Dear colleague,

A hot carrier that fails to cross the barrier between a thin silicide and silicon can return and try again, and each return adds to the photoemission. Let $P$ be the probability of escape at one encounter with the barrier, and $g$ the probability that a failed encounter is followed by another. The total escape probability, counted from a first encounter that is certain to take place, is then
\begin{equation}
Q=\frac{P}{1-g(1-P)} .
\label{eq:Q}
\end{equation}
Below I state premises under which $P$ and $g$ are the same at every encounter, derive equation~(\ref{eq:Q}), compute both probabilities from the geometry of the film, and put in numbers for a model of a CoSi$_2$ film 3 nm thick at a wavelength of 1550 nm.

\section*{Premises}

The film fills $0<z<d$. The barrier to the silicon lies at $z=0$, and the outer face lies at $z=d$. I write $\mu$ for the magnitude of the cosine of the angle between the carrier's path and the film normal, so that $0<\mu\le 1$.

\begin{enumerate}
\item The carrier moves as a classical particle in a spherical parabolic band. Its excess energy $E$ is counted from the Fermi level, upwards for an electron and downwards for a hole. Its kinetic energy in the film is $K_F+E$, where $K_F>0$ is the kinetic energy at the Fermi level.
\item An inelastic event removes the carrier from the count. The probability of travelling a length $s$ without such an event is $e^{-s/L}$, with a mean free path $L$ that does not depend on $E$. There is no elastic scattering inside the film, so the paths between the faces are straight.
\item The barrier is a flat potential step whose top lies $\phi>0$ from the Fermi level, counted in the same sense as $E$. The effective mass is the same on both sides, and the momentum parallel to the interface is conserved. A carrier passes if energy conservation leaves it a real, nonzero normal momentum in the silicon; otherwise it is reflected specularly. A carrier that has passed does not come back.
\item The outer face returns every carrier that reaches it, with unchanged energy and with a new direction that is independent of the old one. The new direction follows Lambert's law, given below.
\item The first encounter is reached by a crossing that starts at the outer face with a direction drawn from Lambert's law. All probabilities are conditional on the carrier having completed this crossing.
\end{enumerate}

Lambert's law is the law of directions in which an isotropic gas crosses a plane. In such a gas, equal intervals $d\mu$ hold equal numbers of carriers, because the solid angle between $\mu$ and $\mu+d\mu$ is $2\pi\,d\mu$. The rate at which carriers of one speed cross the plane is proportional to their normal velocity, hence to $\mu$. Normalising on $0<\mu\le1$ gives the density
\begin{equation}
f(\mu)=2\mu,\qquad \int_0^1 2\mu\,d\mu=1 .
\label{eq:lambert}
\end{equation}

\section*{Why every encounter has the same odds}

Follow a carrier that has just failed at the barrier. It is reflected, crosses the film outwards and, if it survives, reaches the outer face. There it receives a fresh direction from equation~(\ref{eq:lambert}), independent of everything that happened before. It then crosses the film towards the barrier and, if it survives again, meets the barrier once more.

The last crossing before this new encounter therefore begins in the same way as the last crossing before the first encounter. The excess energy is also the same, because reflection conserves it and an inelastic event would have ended the count. The directions of arriving carriers thus have the same distribution at every encounter, whatever the number of earlier failures. Escape depends on the arrival direction and on $E$, so $P$ is the same each time. The directions of the carriers that fail are then also distributed in the same way each time, and so $g$ is the same each time.

Two conditions are built into these definitions. First, $P$ refers to carriers that have arrived: the crossing favours steep paths, because they are shorter, and $P$ must include this bias. Second, $g$ refers to carriers that have failed, and it covers both the outward and the inward crossing.

\section*{The sum over attempts}

The probability that an encounter fails and is followed by another one is
\begin{equation}
r=g(1-P) .
\label{eq:r}
\end{equation}
For the carrier to reach encounter number $n$, this must happen $n-1$ times in succession. Since the odds do not depend on the history, the probabilities multiply, and encounter $n$ takes place with probability $r^{\,n-1}$. Escape at exactly that encounter has probability
\begin{equation}
p_n=P\,r^{\,n-1},\qquad n=1,2,3,\dots
\label{eq:pn}
\end{equation}
Escapes at different encounters exclude one another, so their probabilities add. The first $N$ encounters contribute
\begin{equation}
Q_N=\sum_{n=1}^{N}P\,r^{\,n-1}=P\,\frac{1-r^N}{1-r} .
\label{eq:QN}
\end{equation}
For $0\le r<1$ the term $r^N$ tends to zero as $N$ grows, and
\begin{equation}
Q=\lim_{N\to\infty}Q_N=\frac{P}{1-r}=\frac{P}{1-g(1-P)} ,
\label{eq:Qsum}
\end{equation}
which is equation~(\ref{eq:Q}).

The losses complete the balance. Encounter $n$ is the last one, and ends in loss, if the carrier reaches it, fails, and does not survive to the next. The total probability of loss is
\begin{equation}
A=\sum_{n=1}^{\infty}r^{\,n-1}(1-P)(1-g)=\frac{(1-P)(1-g)}{1-g(1-P)} .
\label{eq:A}
\end{equation}
The numerators of $Q$ and $A$ add up to $P+(1-P)(1-g)=1-g(1-P)$, so $Q+A=1$: every carrier either escapes or is lost.

I define the enhancement as the ratio of the total escape probability to that of the first encounter alone:
\begin{equation}
M=\frac{Q}{P}=\frac{1}{1-g(1-P)} .
\label{eq:M}
\end{equation}
It is also the mean number of encounters per carrier. Indeed, the mean of a positive integer is the sum over $n\ge1$ of the probability that it is at least $n$, and here that sum is $\sum_{n\ge1} r^{\,n-1}=1/(1-r)$.

\section*{The escape cone}

Let $p_\parallel$ be the momentum along the interface and $m$ the effective mass. With $p_z'$ for the normal momentum in the silicon, and energies counted from the bottom of the band in the film, energy conservation at the step reads
\begin{equation}
K_F+E=K_F+\phi+\frac{p_\parallel^2}{2m}+\frac{p_z'^2}{2m} .
\label{eq:energy}
\end{equation}
In the film the kinetic energy of the motion along the interface is $p_\parallel^2/2m=(K_F+E)(1-\mu^2)$. Inserting this gives
\begin{equation}
\frac{p_z'^2}{2m}=(K_F+E)\mu^2-(K_F+\phi) .
\label{eq:pz}
\end{equation}
The carrier passes if the right-hand side is positive, that is, if $\mu>\mu_c$ with
\begin{equation}
\mu_c=\sqrt{\frac{K_F+\phi}{K_F+E}},\qquad E\ge\phi .
\label{eq:muc}
\end{equation}
For $E<\phi$ no direction satisfies the condition, and $P=0$.

\section*{Survival, and the two probabilities}

A crossing at cosine $\mu$ has length $d/\mu$. With $\tau=d/L$, the carrier survives it with probability $e^{-\tau/\mu}$. Averaged over Lambert's law, the survival probability of a crossing that starts at the outer face is
\begin{equation}
S=\int_0^1 2\mu\,e^{-\tau/\mu}\,d\mu=2E_3(\tau),\qquad
E_3(x)=\int_1^\infty\frac{e^{-xt}}{t^3}\,dt .
\label{eq:S}
\end{equation}
The second form follows from the substitution $t=1/\mu$, which turns $\mu\,d\mu$ into $-t^{-3}dt$ and maps the limits $0$ and $1$ onto $\infty$ and $1$.

Among the carriers that arrive at the barrier, the cosine has the density
\begin{equation}
a(\mu)=\frac{2\mu\,e^{-\tau/\mu}}{S} .
\label{eq:a}
\end{equation}
Failure means $\mu\le\mu_c$. Scaling the variable by $\mu=\mu_c u$ gives
\begin{equation}
\int_0^{\mu_c}2\mu\,e^{-\tau/\mu}\,d\mu
=2\mu_c^2\int_0^1u\,e^{-\tau/(\mu_c u)}\,du
=2\mu_c^2E_3(\tau/\mu_c) .
\label{eq:scale}
\end{equation}
Dividing by $S$ yields the failure probability $1-P$, and hence
\begin{equation}
P=1-\mu_c^2\,\frac{E_3(\tau/\mu_c)}{E_3(\tau)} .
\label{eq:P}
\end{equation}

A carrier that fails at cosine $\mu$ keeps this cosine on its way out, because the reflection is specular. It survives the outward crossing with probability $e^{-\tau/\mu}$. After the outer face has given it a new direction, it survives the inward crossing with the averaged probability $S$. The joint probability of failing and meeting the barrier again is therefore
\begin{equation}
r=S\int_0^{\mu_c}a(\mu)\,e^{-\tau/\mu}\,d\mu
=\int_0^{\mu_c}2\mu\,e^{-2\tau/\mu}\,d\mu
=2\mu_c^2E_3(2\tau/\mu_c) .
\label{eq:rfilm}
\end{equation}
The factor $S$ cancels against the denominator of $a(\mu)$, and the last step is equation~(\ref{eq:scale}) with $2\tau$ in place of $\tau$. Since $r=g(1-P)$, division by $1-P$ gives
\begin{equation}
g=\frac{2E_3(\tau)\,E_3(2\tau/\mu_c)}{E_3(\tau/\mu_c)} .
\label{eq:g}
\end{equation}
For $\tau>0$ the exponential in equation~(\ref{eq:rfilm}) is smaller than one, so $r<\mu_c^2\le1$ and the sum over attempts converges. Equation~(\ref{eq:Q}) becomes
\begin{equation}
Q=\frac{1-\mu_c^2E_3(\tau/\mu_c)/E_3(\tau)}{1-2\mu_c^2E_3(2\tau/\mu_c)} .
\label{eq:Qfilm}
\end{equation}

\section*{What follows for a thin film}

At fixed $E>\phi$, the integrand of equation~(\ref{eq:rfilm}) increases at every $\mu$ when $\tau$ is reduced. Hence $r$ and $M=1/(1-r)$ increase as the film is made thinner with $L$ held fixed. As $\tau\to0$, the integral tends to $\mu_c^2$ and $P$ tends to $1-\mu_c^2$, which gives
\begin{equation}
M\to\frac{1}{1-\mu_c^2}=\frac{K_F+E}{E-\phi},\qquad Q\to1 .
\label{eq:ballistic}
\end{equation}
In this limit a carrier above the barrier keeps trying until it leaves, and a narrow escape cone costs attempts instead of carriers.

The enhancement also depends on energy. By equation~(\ref{eq:muc}), $\mu_c$ decreases as $E$ rises. The integral for $r$ then covers a shorter range of a positive integrand, so $r$ and $M$ decrease. At the threshold $E=\phi$ one has $\mu_c=1$, and $M$ takes its largest value,
\begin{equation}
M_\phi=\frac{1}{1-2E_3(2\tau)} .
\label{eq:Mth}
\end{equation}

Suppose you create a carrier inside the film and it goes straight to the barrier, so that premise 5 does not hold for it. Let its first encounter have escape probability $P_1$, and let it survive from that failure to the next encounter with probability $g_1$. From its second encounter on, it has passed the outer face, and its further escape probability is $Q$. Its total escape probability is therefore
\begin{equation}
Q_1=P_1+(1-P_1)\,g_1\,Q .
\label{eq:Qone}
\end{equation}
With $P_1=P$ and $g_1=g$ this becomes $P+rQ=Q$, in agreement with equation~(\ref{eq:Qsum}).

\section*{Average over the excited carriers}

Light of wavelength $\lambda$ has photon energy $h\nu=hc/\lambda$. I add one premise: the excess energies of the carriers at their first encounter are uniformly distributed between $0$ and $h\nu$, with $h\nu>\phi$. Carriers below $\phi$ contribute nothing, so the mean escape probabilities per first encounter are
\begin{equation}
\bar P=\frac{1}{h\nu}\int_\phi^{h\nu}P(E)\,dE,\qquad
\bar Q=\frac{1}{h\nu}\int_\phi^{h\nu}Q(E)\,dE .
\label{eq:bars}
\end{equation}
The first counts one attempt per carrier, and the second counts all attempts. The enhancement of the emission is
\begin{equation}
\bar M=\frac{\bar Q}{\bar P}
=\frac{\int_\phi^{h\nu}M(E)P(E)\,dE}{\int_\phi^{h\nu}P(E)\,dE} .
\label{eq:Mbar}
\end{equation}
This is a mean of $M(E)$ with the positive weight $P(E)$. Because $M$ decreases with energy, $\bar M$ lies between $M(h\nu)$ and $M_\phi$.

\section*{Numbers for the 3 nm film}

The thickness is $d=3$ nm and the wavelength is $\lambda=1550$ nm, which gives $h\nu=0.7999$ eV. The remaining parameters are assumed: a mean free path $L=60$ nm, a barrier $\phi=0.4$ eV, and a kinetic energy $K_F=5$ eV at the Fermi level. The results below belong to this model film and are not measured properties of CoSi$_2$.

The ratio of thickness to mean free path is $\tau=0.0500$. Take first a carrier that has received the whole photon energy from the Fermi level, $E=h\nu$. Equations~(\ref{eq:muc}), (\ref{eq:P}) and (\ref{eq:g}) give
\begin{equation}
\mu_c=0.9649,\qquad P=0.0720,\qquad g=0.830 .
\end{equation}
The probability that an encounter fails and is followed by another is $r=0.770$. Equations~(\ref{eq:Q}) and (\ref{eq:M}) then yield
\begin{equation}
Q=0.314,\qquad M=4.35 .
\end{equation}
The first encounter supplies the fraction $P/Q=1-r=0.230$ of the escapes at this energy, and later encounters supply the rest.

As the film is made thinner, the total escape probability $Q$ climbs towards one while the probability $P$ of escape at one encounter stays small; in the thickest films shown, the two curves nearly meet. Both are plotted against the thickness $d$ for a carrier with $E=h\nu$, with $\lambda=1550$ nm, $L=60$ nm, $\phi=0.4$ eV and $K_F=5$ eV held fixed. The vertical line marks the model film with $d=3$ nm.

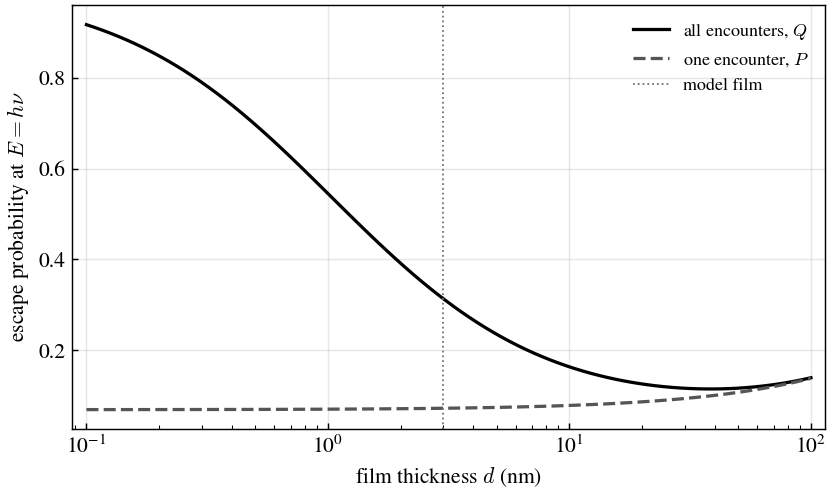

For the uniform distribution of excess energies, the integrals in equation~(\ref{eq:bars}) give
\begin{equation}
\bar P=0.0184,\qquad \bar Q=0.0885,\qquad \bar M=4.80 .
\end{equation}
The threshold value is $M_\phi=5.97$, so $\bar M$ lies between $M(h\nu)$ and $M_\phi$, as derived. In this model film, repeated attempts multiply the emission per first encounter by 4.80.